Dear colleague,

When a $\mathrm{P}_2^+$ ion in your beamline loses one electron, two $\mathrm{P}^+$ fragments repel each other while they fly on together. The question is how far they travel before they are a chosen distance $R$ apart, and how that distance responds when one condition is changed.

\section*{Model and reference case}

I treat the fragments as bare point charges $q_1$ and $q_2$, released at rest relative to each other at separation $r_0$. The motion is non-relativistic, the drift space is free of fields, and stripping leaves the centre-of-mass velocity unchanged. The molecule has mass $M$, each fragment has mass $m=M/2$, and the reduced mass is $\mu=m/2$; the mass of the lost electrons is left out. The beam energy $E$ is the kinetic energy of the whole molecular ion.

With $K=q_1q_2/(4\pi\varepsilon_0)$, energy conservation for the separation $r$ reads
\begin{equation}
\frac{\mu}{2}\left(\frac{dr}{dt}\right)^2=K\left(\frac{1}{r_0}-\frac{1}{r}\right).
\label{eq:energy}
\end{equation}
Set $r=yr_0$ and integrate from $y=1$ to $y=x=R/r_0$:
\begin{equation}
t=\sqrt{\frac{\mu}{2}\,\frac{r_0^3}{K}}\;g(x),\qquad
g(x)=\int_1^x\sqrt{\frac{y}{y-1}}\,dy=\sqrt{x(x-1)}+\ln\left(\sqrt{x}+\sqrt{x-1}\right).
\label{eq:time}
\end{equation}
The closed form vanishes at $x=1$ and its derivative is $\sqrt{x/(x-1)}$, which confirms the integral. The centre of mass moves at $v=\sqrt{2E/M}$, so the distance travelled is
\begin{equation}
d=vt=\sqrt{\frac{\mu}{M}}\sqrt{\frac{E r_0^3}{K}}\;g(x)
=\frac{1}{2}\sqrt{\frac{E r_0^3}{K}}\;g(x),
\label{eq:distance}
\end{equation}
where the last step uses $\mu/M=1/4$ for equal masses.

For the reference case take $m=30.974$ amu, $E=10$ keV, $R=2$ nm and an assumed starting separation $r_0=0.2$ nm. The initial Coulomb energy $K/r_0$ is then 7.20 eV. The fragments need $t=239$ fs, and at $v=176$ km/s they cover $d=42.1$ nm. Since $r_0$ is assumed, these values belong to the model.

\section*{The question}

Starting from the reference case each time, what happens to $t$ and $d$ if
\begin{enumerate}
\item the beam energy is raised from 10 to 20 keV;
\item two electrons are lost at the same instant, so that the fragments are $\mathrm{P}^+$ and $\mathrm{P}^{2+}$;
\item the beam is $\mathrm{As}_2^+$ instead of $\mathrm{P}_2^+$, at the same beam energy and the same assumed $r_0$;
\item the molecule is stretched when it is stripped, with an assumed $r_0$ of 0.22 nm instead of 0.2 nm, while $R$ stays fixed?
\end{enumerate}
For the fourth change, consider also a much closer target separation, $R=0.25$ nm.

\section*{Prediction by reasoning}

\textbf{Beam energy.} The relative motion does not contain the centre-of-mass velocity, so $t$ stays the same. The pair flies faster, so $d$ grows. Doubling the energy raises the speed, and with it $d$, by $\sqrt{2}$.

\textbf{Charge.} Doubling one charge doubles the relative kinetic energy at every separation. The fragments part $\sqrt{2}$ times as fast, so $t$ falls by that factor. The beam speed is unchanged, so $d$ falls equally.

\textbf{Mass.} Heavier fragments part more slowly, so $t$ grows. But the beam energy is fixed too, so the heavier molecule also flies more slowly. Both speeds scale as $m^{-1/2}$, and the two effects cancel in $d$. The arsenic pair travels just as far as the phosphorus pair.

\textbf{Starting separation.} Here two effects compete. The stretched pair has a head start, but by equation~(\ref{eq:energy}) it moves more slowly at every separation that both pairs pass through. If $R$ lies just beyond the stretched starting point, its remaining time tends to zero, while the unstretched pair still needs a finite time: stretching shortens $t$. If $R$ is very large, the time per unit of added separation tends to $\sqrt{(\mu/2)(r_0/K)}$, which is larger for the stretched pair. Its delay then grows without bound and outweighs the finite head start: stretching lengthens $t$. The sign of the response must therefore change at some intermediate $R$.

\section*{Check by calculation}

The first three changes follow by inserting the new values into equations~(\ref{eq:time}) and~(\ref{eq:distance}).

At 20 keV the time remains 239 fs and the distance becomes 59.6 nm, a factor of 1.41.

With one doubly charged fragment, $K$ doubles. The time becomes 169 fs and the distance 29.8 nm, both multiplied by 0.707.

For arsenic, with $m=74.922$ amu, the time rises to 371 fs, a factor of 1.56. The beam speed drops to 113 km/s, and the distance is again 42.1 nm.

The fourth change needs more care, because $r_0$ enters both the prefactor and $x=R/r_0$. Differentiating equation~(\ref{eq:time}) at fixed $R$ gives the relative response
\begin{equation}
S=\left.\frac{\partial\ln t}{\partial\ln r_0}\right|_R
=\frac{3}{2}-\frac{x\,g'(x)}{g(x)}
=\frac{3}{2}-\frac{x^{3/2}}{\sqrt{x-1}\;g(x)}.
\label{eq:response}
\end{equation}
Since $g>0$ for $x>1$, $S$ has the same sign as
\begin{equation}
h(x)=g(x)-\frac{2}{3}\,\frac{x^{3/2}}{\sqrt{x-1}},\qquad
h'(x)=\frac{1}{3}\left(\frac{x}{x-1}\right)^{3/2}>0.
\label{eq:sign}
\end{equation}
As $x$ approaches 1 from above, $h$ tends to $-\infty$; for large $x$, $h/x$ tends to $1/3$. A steadily rising function of this kind crosses zero once, here at $x^*=1.635$. For a small stretch from $r_0=0.2$ nm, the response thus changes sign at $R=x^*r_0=0.327$ nm.

The change of sign derived from equation~(\ref{eq:sign}) appears when the relative response $S$ of equation~(\ref{eq:response}), taken at fixed $R$, is plotted against $x=R/r_0$. Below $x^*=1.635$ the curve is negative and a small stretch shortens $t$; above it the curve is positive and the stretch lengthens $t$.

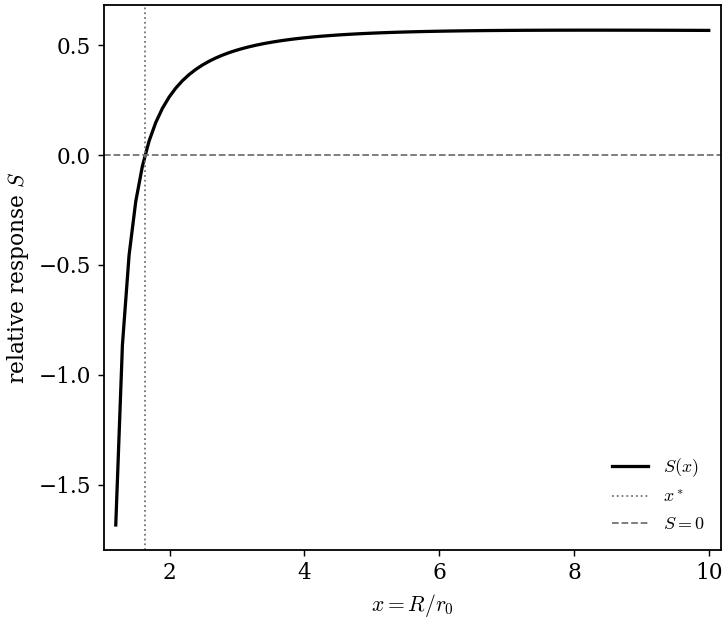

At $R=2$ nm, $x$ falls from 10 to 9.09 during the stretch and stays above $x^*$. The time rises from 239 to 252 fs, an increase of 5.56\,\%. At $R=0.25$ nm, $x$ falls from 1.25 to 1.14 and stays below $x^*$. The time drops from 22.0 to 18.4 fs, a decrease of 16.3\,\%. The beam speed is the same throughout, so $d$ changes by the same percentages.

The responses, as factors relative to the unchanged case with the same $R$, are:

\begin{center}
\begin{tabular}{lcc}
\hline
Change & Factor in $t$ & Factor in $d$\\
\hline
Beam energy doubled & unchanged & 1.41\\
One fragment doubly charged & 0.707 & 0.707\\
$\mathrm{As}_2^+$ for $\mathrm{P}_2^+$ & 1.56 & unchanged\\
Stretched, $R=2$ nm & 1.06 & 1.06\\
Stretched, $R=0.25$ nm & 0.837 & 0.837\\
\hline
\end{tabular}
\end{center}

Within this model, then, a change of beam energy moves the place of separation without altering the explosion time, while the exchange of phosphorus for arsenic alters the time without moving the place. A stretched molecule can do either of two opposite things, and the ratio $R/r_0$ decides which.

Yours sincerely